# Start-up limit of a Pierce oscillator with feedthrough capacitance

## Result

A resonator with motional branch $R_m, L_m, C_m$ in series is connected between the gate and the drain of a transistor whose source is at signal ground. The capacitance $C_1$ lies from gate to source, $C_2$ from drain to source, and $C_3$ from gate to drain. $C_3$ includes the static capacitance of the resonator. All three capacitances are lossless, and the transistor is a current source $g_m v_1$ with $g_m>0$ and without delay or output conductance.

At angular frequency $\omega$, the largest negative resistance that this circuit offers to the motional branch, over all transconductances, has the magnitude

$$R_{\max}(\omega)=\frac{1}{2\omega C_3\left[1+\dfrac{C_3(C_1+C_2)}{C_1C_2}\right]} .$$

With the series resonance $\omega_s=1/\sqrt{L_mC_m}$, a resonator with $R_m\ge R_{\max}(\omega_s)$ cannot start at any $g_m$. To start means that the linear circuit has a natural solution $e^{st}$ with $\operatorname{Re}s>0$.

## Problem

A piezoelectric-on-silicon bar has its series resonance at 100 MHz. Its top electrode and contact pad form one terminal, and the conducting silicon body forms the other. The pad therefore contributes to $C_3$. The bar and its circuit are a model with these data:

| Quantity | Value | Status |
|---|---|---|
| series resonance $f_s$ | 100 MHz | given |
| motional resistance $R_m$ | 200 Ω | assumed |
| quality factor $Q=\omega_sL_m/R_m$ | 5000 | assumed |
| gate–source capacitance $C_1$ | 2 pF | assumed |
| drain–source capacitance $C_2$ | 3 pF | assumed |
| electrode capacitance $C_e$ | 0.2 pF | assumed |
| pad capacitance $C_p$ at full pad area | 1.8 pF | assumed |

The feedthrough is $C_3=C_e+C_p$. The pad capacitance is proportional to the pad area, and a change of this area leaves all other data unchanged.

1. Find $R_{\max}(\omega_s)$ for the full pad, and decide whether the oscillator can start.
2. Find the bound that $C_3$ must stay below for a start, and the corresponding fraction of the pad area.
3. The pad area is halved. Find the interval of $g_m$ in which the oscillator starts.
4. Confirm the decisions in parts 1 and 3 from the roots of the characteristic equation.

**Answers.**

1. $R_{\max}$ = 149 Ω, which is below $R_m$, so no transconductance starts the oscillator.
2. $C_3$ must be below 1.67 pF, so the pad must keep less than 81.4 % of its area.
3. The oscillator starts for $g_m$ between 1.88 mS and 22.9 mS.
4. The amplitude decays with the full pad and grows with the halved pad, at the transconductances stated in part 4 below.

## Derivation

**Abbreviations.** Let

$$P=C_1C_2,\qquad S=C_1+C_2,\qquad D=C_1C_2+C_2C_3+C_3C_1=P+C_3S .$$

**Circuit impedance.** Let $v_1$ and $v_2$ be the gate and drain voltages, both proportional to $e^{st}$. A current $I$ enters the circuit at the gate and leaves it at the drain. The current balances at the two nodes are

$$sC_1v_1+sC_3(v_1-v_2)=I,$$

$$sC_2v_2+g_mv_1+sC_3(v_2-v_1)=-I .$$

Their sum gives $v_2=-(sC_1+g_m)v_1/(sC_2)$. Substitution in the first balance gives

$$Z_c=\frac{v_1-v_2}{I}=\frac{g_m+sS}{s\,(sD+g_mC_3)} .$$

At $s=j\omega$, multiplication by the conjugate denominator and use of $D-C_3S=P$ give

$$-\operatorname{Re}Z_c=\frac{g_mP}{\omega^2D^2+g_m^2C_3^2}
=\frac{P}{\omega^2D^2/g_m+C_3^2g_m} .$$

**Maximum over the transconductance.** The two terms in the last denominator have the product $\omega^2D^2C_3^2$, which does not depend on $g_m$. By the inequality of arithmetic and geometric means, their sum is at least $2\omega DC_3$. Equality holds where the terms are equal, at

$$g_m=\frac{\omega D}{C_3}=\omega\left(C_1+C_2+\frac{C_1C_2}{C_3}\right).$$

Hence $R_{\max}(\omega)=P/(2\omega DC_3)$. Division of numerator and denominator by $P$ gives the stated formula.

**Characteristic equation.** The motional branch has the impedance $Z_m=R_m+sL_m+1/(sC_m)$. Closing the circuit through it requires $Z_m+Z_c=0$. Multiplication by $s(sD+g_mC_3)$ gives $a_3s^3+a_2s^2+a_1s+a_0=0$ with

$$a_3=L_mD,\qquad a_2=R_mD+L_mg_mC_3,$$

$$a_1=\frac{D}{C_m}+R_mg_mC_3+S,\qquad a_0=g_m\left(1+\frac{C_3}{C_m}\right).$$

The determinant of the complete nodal equations, multiplied by $s^2L_mC_m+sR_mC_m+1$, equals $sC_m$ times this cubic. The additional root $s=0$ is a constant voltage and does not grow.

**Condition for growth.** All four coefficients are positive. By the Routh–Hurwitz criterion, the cubic has roots with $\operatorname{Re}s>0$ if and only if $a_0a_3>a_1a_2$. Define the load capacitance and the loaded resonance by

$$C_L=\frac{D}{S}=C_3+\frac{C_1C_2}{C_1+C_2},\qquad
\omega_p=\omega_s\sqrt{1+\frac{C_m}{C_L}} .$$

Expansion of the products gives

$$a_0a_3-a_1a_2=L_mPg_m-R_m\left(\omega_p^2L_mD^2+R_mDC_3g_m+L_mC_3^2g_m^2\right).$$

With $g_p=\omega_pD/C_3$, division by the positive quantity $2L_mg_m\omega_pDC_3$ turns the condition into

$$R_{\max}(\omega_p)>\frac{R_m}{2}\left(\frac{g_p}{g_m}+\frac{g_m}{g_p}\right)+\frac{R_m^2}{2\omega_pL_m} .$$

**The limit.** The bracket is at least 2, so growth requires $R_m<R_{\max}(\omega_p)$. Because $\omega_p>\omega_s$ and $R_{\max}$ is proportional to $1/\omega$, it also requires $R_m<R_{\max}(\omega_s)$. This proves the start-up limit.

**The interval of transconductance.** Let

$$\rho=\frac{R_{\max}(\omega_p)}{R_m}-\frac{R_m}{2\omega_pL_m} .$$

The condition for growth is then $g_p/g_m+g_m/g_p<2\rho$. For $\rho>1$ it holds in the interval

$$g_p\left(\rho-\sqrt{\rho^2-1}\right)<g_m<g_p\left(\rho+\sqrt{\rho^2-1}\right).$$

For $\rho\le1$ no $g_m$ satisfies it.

## Numerical solution

The angular series resonance is $\omega_s=2\pi f_s$ = 6.28 × 10⁸ s⁻¹. The motional elements are $L_m=QR_m/\omega_s$ = 1.59 mH and $C_m=1/(\omega_sQR_m)$ = 1.59 fF. The series combination of the two grounded capacitances is $C_s=C_1C_2/(C_1+C_2)$ = 1.20 pF.

**Part 1: full pad.** The feedthrough is

$C_3$ = 0.2 pF + 1.8 pF = 2 pF.

The bracket in the formula is 1 + (2 pF)/(1.20 pF) = 2.67. Therefore

$R_{\max}(\omega_s)$ = 1/(2 × 6.28 × 10⁸ s⁻¹ × 2 pF × 2.67) = 149 Ω.

This maximum occurs at $g_m=\omega_sD/C_3$ = 5.03 mS. Since $R_m$ = 200 Ω is larger than $R_{\max}(\omega_s)$, the oscillator cannot start.

**Part 2: bound on the feedthrough.** Setting $R_{\max}(\omega_s)=R_m$ gives

$$\frac{C_3^2}{C_s}+C_3=\frac{1}{2\omega_sR_m} .$$

The positive root is

$$C_3^*=\frac{C_s}{2}\left(\sqrt{1+\frac{2}{\omega_sR_mC_s}}-1\right).$$

With the data, $C_3^*$ = 1.67 pF. Because $R_{\max}$ falls as $C_3$ rises, a start requires $C_3<C_3^*$. The pad may then contribute less than 1.67 pF − 0.2 pF = 1.47 pF. Division by 1.8 pF gives the area fraction 81.4 %. This bound is necessary for a start. The condition with $\rho$ decides whether a particular design does start.

**Part 3: halved pad.** The feedthrough is now

$C_3$ = 0.2 pF + (1.8 pF)/2 = 1.10 pF.

The quantities in the condition for growth are:

- $C_L$ = 1.10 pF + 1.20 pF = 2.30 pF
- $\omega_p/\omega_s-1$ = 3.46 × 10⁻⁴
- $R_{\max}(\omega_p)$ = 377 Ω
- $g_p=\omega_pD/C_3$ = 6.57 mS
- $\rho$ = 1.89

Since $\rho>1$, the oscillator can start. The limits of the interval are

$g_p(\rho-\sqrt{\rho^2-1})$ = 1.88 mS and $g_p(\rho+\sqrt{\rho^2-1})$ = 22.9 mS.

Above the upper limit the oscillator fails to start, because the term $C_3^2g_m$ in the denominator of $-\operatorname{Re}Z_c$ reduces the negative resistance.

At which transconductances does the negative resistance of the circuit exceed the motional resistance? The figure shows $-\operatorname{Re}Z_c$ at $\omega_s$ against $g_m$ for the full and the halved pad, with $C_1$ = 2 pF, $C_2$ = 3 pF and $C_e$ = 0.2 pF held fixed, and the horizontal line marks $R_m$ = 200 Ω. The curve of the full pad stays below this line even at its maximum, whereas that of the halved pad lies above it between about 1.88 mS and 22.9 mS.

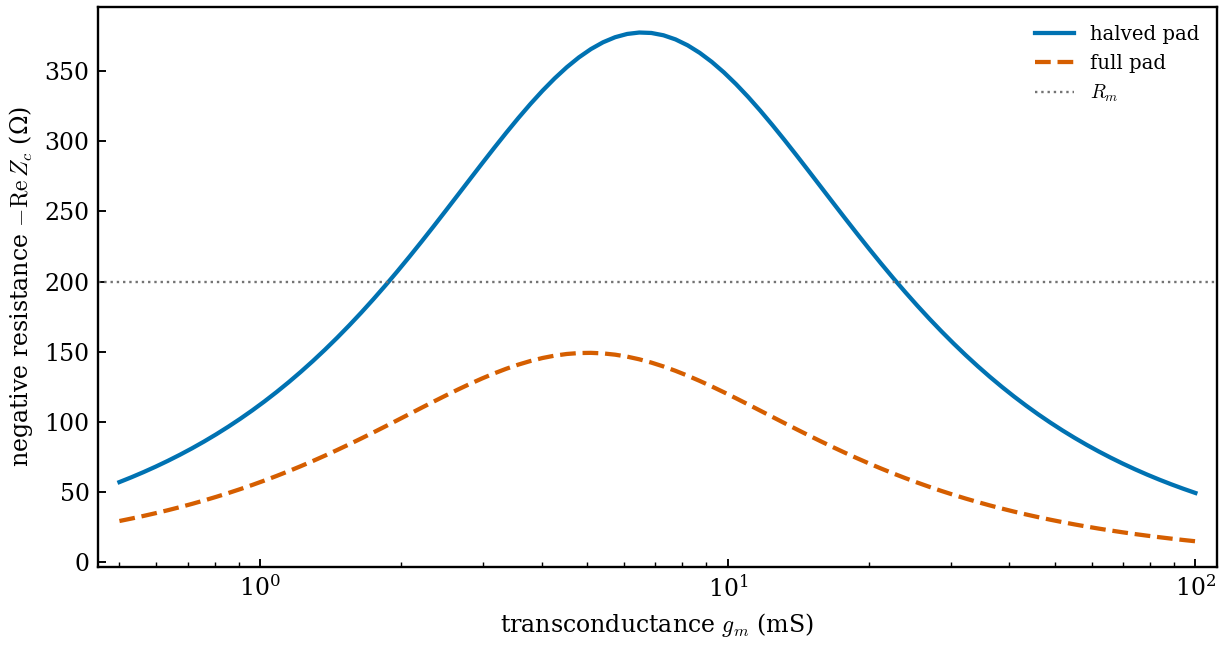

**Part 4: roots.** Write the real root of the cubic as $s=-\omega_sx$, with dimensionless $x>0$, and let $b_2=a_2/(a_3\omega_s)$. The three roots sum to $-a_2/a_3=-\omega_sb_2$. The other two roots form a complex conjugate pair in both cases below, so their common real part is

$$\sigma=\frac{\omega_s(x-b_2)}{2} .$$

The full pad is evaluated at the transconductance found in part 1, and the halved pad at $g_m=g_p$.

| Pad | $g_m$ (mS) | $x$ | $b_2$ | $\sigma$ (ms⁻¹) |
|---|---|---|---|---|
| full | 5.03 | 1.0001492 | 1.0002000 | −16.0 |
| halved | 6.57 | 1.0007231 | 1.0005459 | 55.7 |

The negative $\sigma$ of the full pad means decay, and the positive $\sigma$ of the halved pad means growth. With the halved pad, a small oscillation grows by the factor $e$ in $1/\sigma$ = 18.0 µs. Both signs agree with the decisions in parts 1 and 3.